POROSITY FROM REFRACTIVE INDEX: THE LORENTZ–LORENZ RELATION

1. Setting and result

System: a porous organosilicate low-k film, modelled as a solid skeleton plus empty pores.

Symbols (SI units):
• P: porosity, pore volume divided by total volume.
• n, ε = n²: index and relative permittivity of the film.
• nₛ, εₛ = nₛ²: the same for the skeleton material without pores, at the same wavelength; nₛ > 1.
• ρ, ρₛ: mass densities of film and skeleton.
• E: macroscopic (volume-averaged) electric field.
• Π = ε₀(ε − 1)E: polarisation, the dipole moment per unit volume.

Premises common to both routes:
• Skeleton and film are linear, isotropic, non-magnetic and transparent, so n and nₛ are real scalars.
• Pores have no mass and have relative permittivity 1.
• The structure is uniform on average over regions that are large compared with the pores and small compared with the film thickness and the wavelength in the material. Within such a region the field amplitudes obey electrostatics, with the permittivities taken at the optical frequency.

Define

L = (n² − 1)/(n² + 2),  Lₛ = (nₛ² − 1)/(nₛ² + 2).

Result to be derived:

P = 1 − L/Lₛ = 1 − [(n² − 1)/(n² + 2)] / [(nₛ² − 1)/(nₛ² + 2)].  (1)

Route 1 sums the fields of microscopic dipoles. Route 2 solves a continuum boundary-value problem and uses no molecular quantity.

2. Route 1: local field and mass balance

Step 1. Polarisable units.

Divide the skeleton into units (atoms or bonded groups) of kinds j. Each is a point dipole of scalar polarisability αⱼ. There are Nⱼ of them per unit volume of film, pores included. A unit responds to the local field E_loc, the field of all sources except itself. Give each unit the mean moment of its kind:

pⱼ = αⱼE_loc,  Π = Σ Nⱼpⱼ.  (2)

Steps 2 to 4 show that the mean local field is the same for all kinds.

Step 2. Split the sources.

Take z along Π, with polar angle θ and azimuth φ. Draw a sphere of radius R about one unit, containing many units and pores but small compared with the wavelength. Treat the matter outside as a continuum and the matter inside as discrete dipoles.

Removing the continuum from the sphere adds to E the field E_wall of the bound charge on the cavity wall. Putting the discrete neighbours back adds their field E_near:

E_loc = E + E_wall + E_near.  (3)

Step 3. Wall field.

The outward normal of the remaining medium points to the centre, so the wall carries the charge density σ = −Π cos θ. An element dA = R² sin θ dθ dφ produces at the centre a z component −σ cos θ dA/(4πε₀R²). Transverse components cancel in the integral over φ. Hence

E_wall = [Π/(4πε₀)] · 2π ∫ cos²θ sin θ dθ = Π/(3ε₀),  (4)

with θ running from 0 to π. The radius R has dropped out.

Step 4. Near field.

A neighbour of moment p along z, at position (r, θ, φ), produces at the centre

E_z = p(3cos²θ − 1)/(4πε₀r³),
E_x = 3p sin θ cos θ cos φ/(4πε₀r³),

and E_y has sin φ in place of cos φ.

Premise: the mean density of neighbours of each kind depends on r and not on direction. Average over a shell of fixed r. E_x and E_y vanish by the φ integral. E_z vanishes because

∫ (3cos²θ − 1) sin θ dθ = 0  (θ from 0 to π).  (5)

So the mean E_near is zero shell by shell, whatever the radial distribution and whatever the kind of the central unit.

Step 5. Self-consistency.

Insert (4) and Π = ε₀(ε − 1)E into (3):

E_loc = E + Π/(3ε₀) = (ε + 2)E/3.  (6)

Then (2) reads ε₀(ε − 1)E = (Σ Nⱼαⱼ)(ε + 2)E/3. Divide by ε₀(ε + 2)E:

L = Σ Nⱼαⱼ/(3ε₀).  (7)

This is the Lorentz–Lorenz relation.

Step 6. From number to mass.

Let νⱼ be the number of units of kind j per unit mass, so that Nⱼ = ρνⱼ. Define the polarisability per unit skeleton mass, a = Σ νⱼαⱼ. Apply (7) to the film and to the pore-free skeleton, for which this quantity is aₛ:

L = ρa/(3ε₀),  Lₛ = ρₛaₛ/(3ε₀).  (8)

Step 7. Mass balance.

A film volume V holds a skeleton volume (1 − P)V of density ρₛ, and the pores add no mass. Thus ρ = (1 − P)ρₛ, and (8) gives

L/Lₛ = (1 − P)a/aₛ.  (9)

Premise: the pores leave the polarisability per unit mass unchanged, a = aₛ. Then L/Lₛ = 1 − P, which is (1).

3. Route 2: the neutral coated sphere

Plan: find the uniform medium in which a small sample of the two-phase structure leaves an applied field undisturbed. Then fill space with such samples.

Step 1. Geometry.

A core of radius r₁ and permittivity ε₁ sits in a concentric shell of outer radius r₂ and permittivity ε₂. The core volume fraction is f = (r₁/r₂)³. The coated sphere is embedded in a medium of permittivity ε, still to be found. Far away the field is E₀ along z.

Step 2. Potentials.

There is no free charge, so the potential Φ obeys Laplace's equation in each region. The applied potential varies as cos θ, and the solutions with this angular form are r cos θ and cos θ/r². Require Φ to be finite at the centre and to give E₀ far away:

core:  Φ = −Ar cos θ,
shell:  Φ = −(Br − C/r²) cos θ,
outside:  Φ = −(E₀r − G/r²) cos θ.

At each interface Φ and the normal displacement are continuous. That makes four conditions for A, B, C and G. By the uniqueness theorem of electrostatics, their solution is the field.

Step 3. Inner interface, r = r₁.

A = B − C/r₁³,
ε₁A = ε₂(B + 2C/r₁³).

Eliminate A and write β = (ε₁ − ε₂)/(ε₁ + 2ε₂):

C = βr₁³B,  A = (1 − β)B.  (10)

Step 4. Outer interface, r = r₂.

By (10), C/r₂³ = fβB. The two conditions become

E₀ − G/r₂³ = (1 − fβ)B,
ε(E₀ + 2G/r₂³) = ε₂(1 + 2fβ)B.

Define

ε* = ε₂(1 + 2fβ)/(1 − fβ).  (11)

Eliminating B gives ε(E₀ + 2G/r₂³) = ε*(E₀ − G/r₂³), so

G = r₂³E₀(ε* − ε)/(ε* + 2ε).  (12)

Step 5. Neutrality.

Choose ε = ε*. Then G = 0 and the field outside is E₀ everywhere. Inside the shell,

B = E₀/(1 − fβ).  (13)

Step 6. Fill space.

A neutral sphere disturbs nothing outside itself, so a second one can be inserted into the remaining medium, then a third, and so on. By (11), ε* depends on f and not on the size of the sphere. Use non-overlapping spheres of equal f and ever smaller radii, such that the uncovered volume tends to zero. The limit is a composite of the two phases with core fraction f.

Step 7. Permittivity of the composite.

It is defined as the mean displacement divided by ε₀ times the mean field. In the shell,

E_z = B + C(3cos²θ − 1)/r³.  (14)

The C term averages to zero over angles, as do the transverse components. Average over one coated sphere, using (10), (13) and ε₁(1 − β) = ε₂(1 + 2β):

⟨E_z⟩ = fA + (1 − f)B = (1 − fβ)B = E₀,
⟨D_z⟩/ε₀ = fε₁A + (1 − f)ε₂B = ε₂(1 + 2fβ)B = ε*E₀.

Each sphere has these same averages, so the composite has the permittivity ε = ε*.

From (11), ε − ε₂ = 3ε₂fβ/(1 − fβ) and ε + 2ε₂ = 3ε₂/(1 − fβ). Their ratio is

(ε − ε₂)/(ε + 2ε₂) = f(ε₁ − ε₂)/(ε₁ + 2ε₂).  (15)

Step 8. Assign the phases.

Let the cores be skeleton and the shells be empty: ε₁ = nₛ², ε₂ = 1, f = 1 − P. Then (15) reads L = (1 − P)Lₛ, which is (1).

4. What each route assumes

Both use the common premises of section 1. The further premises differ.

Route 1:
(1a) The matter consists of point dipoles with scalar polarisabilities.
(1b) Each unit carries the mean moment of its kind, whatever its position relative to pores and neighbours.
(1c) The mean distribution of neighbours is isotropic, in the film and in the pore-free skeleton.
(1d) The solid between the pores has the density ρₛ.
(1e) The polarisability per unit mass is unchanged, a = aₛ.

No pore shape is specified. Premises (1b) and (1c) remove the geometry by making the mean near field vanish.

If (1e) is replaced by a = (1 + δ)aₛ, equation (9) gives the porosity P_δ in terms of the value P computed from (1):

1 − P = (1 + δ)(1 − P_δ),  so  P_δ = (P + δ)/(1 + δ).  (16)

For δ > 0 and P < 1, equation (1) therefore understates the porosity.

Route 2:
(2a) The skeleton is a continuum with the same permittivity εₛ in cores of every size.
(2b) The film is a space-filling assemblage of coated spheres with a common f.
(2c) The skeleton forms the cores and the void forms the shells, so in this model the skeleton particles do not touch.

No polarisability, mass density or mean-moment premise enters.

Why the routes agree.

With empty shells fβ = L, and (13) gives B = E₀/(1 − L) = (ε + 2)E₀/3. The uniform field acting on a core is thus the local field (6).

By (10) and (2a), a core has the moment p = 4πε₀C = 4πε₀r₁³LₛB. Give the cores the density ρₛ, as in (1d), so that a core has the mass 4πr₁³ρₛ/3. Its polarisability p/B per unit mass is then 3ε₀Lₛ/ρₛ, independent of r₁ and P, and equal to aₛ in (8). The field A is also uniform and the same in all cores. So premises (2a) to (2c) yield the uniform moments that route 1 postulates. Together with the core density ρₛ, they also yield the polarisability per mass aₛ.

What premise (2c) decides.

Exchange the phases, so that spherical pores lie inside skeleton shells: ε₁ = 1, ε₂ = εₛ, f = P′. Equation (15) now gives

P′ = (εₛ − ε)(2εₛ + 1)/[(εₛ − 1)(ε + 2εₛ)].  (17)

Over a common denominator, (1) is

P = 3(εₛ − ε)/[(εₛ − 1)(ε + 2)].

Divide:

P′/P = 1 + 2(ε − 1)(εₛ − 1)/[3(ε + 2εₛ)].  (18)

For 1 < n < nₛ this gives P′ > P. In the exchanged geometry the skeleton field (14) varies with position, so (1b) is not met. Both assemblages have empty pores, the same skeleton and a scalar index. The two indices n and nₛ therefore do not fix the porosity without a premise on the local field or on the geometry.

5. The premises in numbers

Both routes take nₛ as known. Since dL/dn = 6n/(n² + 2)², equation (1) has the sensitivities

∂P/∂n = −6n/[(n² + 2)²Lₛ],
∂P/∂nₛ = 6nₛ(1 − P)/[(nₛ² − 1)(nₛ² + 2)].  (19)

P falls monotonically from 1 at n = 1 to 0 at n = nₛ.

Take a model organosilicate film with an assumed skeleton index nₛ = 1.45 and a made-up ellipsometer reading n = 1.30. The results belong to this model.

• Equation (1): L = 0.187, Lₛ = 0.269, and P = 0.304.
• Equation (19): raising n by 0.01 shifts P by -0.021 to first order. Raising nₛ by the same amount shifts P by +0.013.
• Equation (16): an assumed excess polarisability per mass δ = 0.05 gives P_δ = 0.337 for the same reading.
• Equation (17): the exchanged geometry gives P′ = 0.330.

For this film the choice of geometry changes the inferred porosity by 0.026, more than either of the two index shifts.

How much does the choice of geometry matter at other readings? The plot shows P from (1) and P′ from (17) against the film index n at fixed nₛ = 1.45, with the reading n = 1.30 marked. Both fall from 1 at n = 1 to 0 at n = nₛ, but between these limits P′ lies above P, and the gap is widest at intermediate porosity.

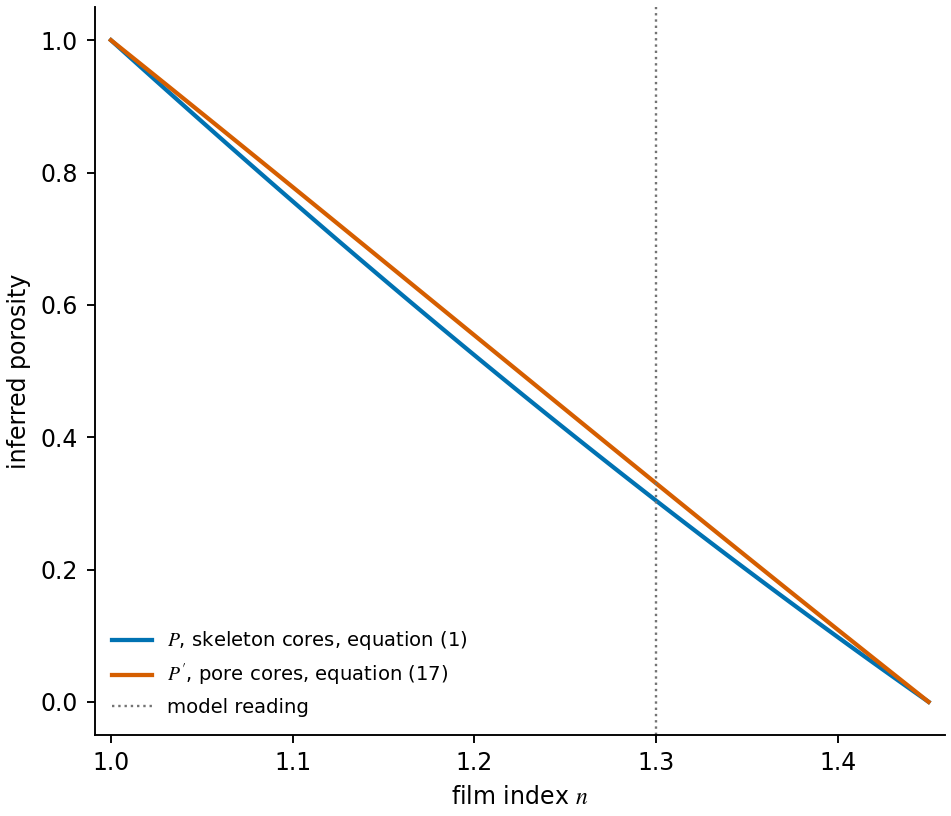

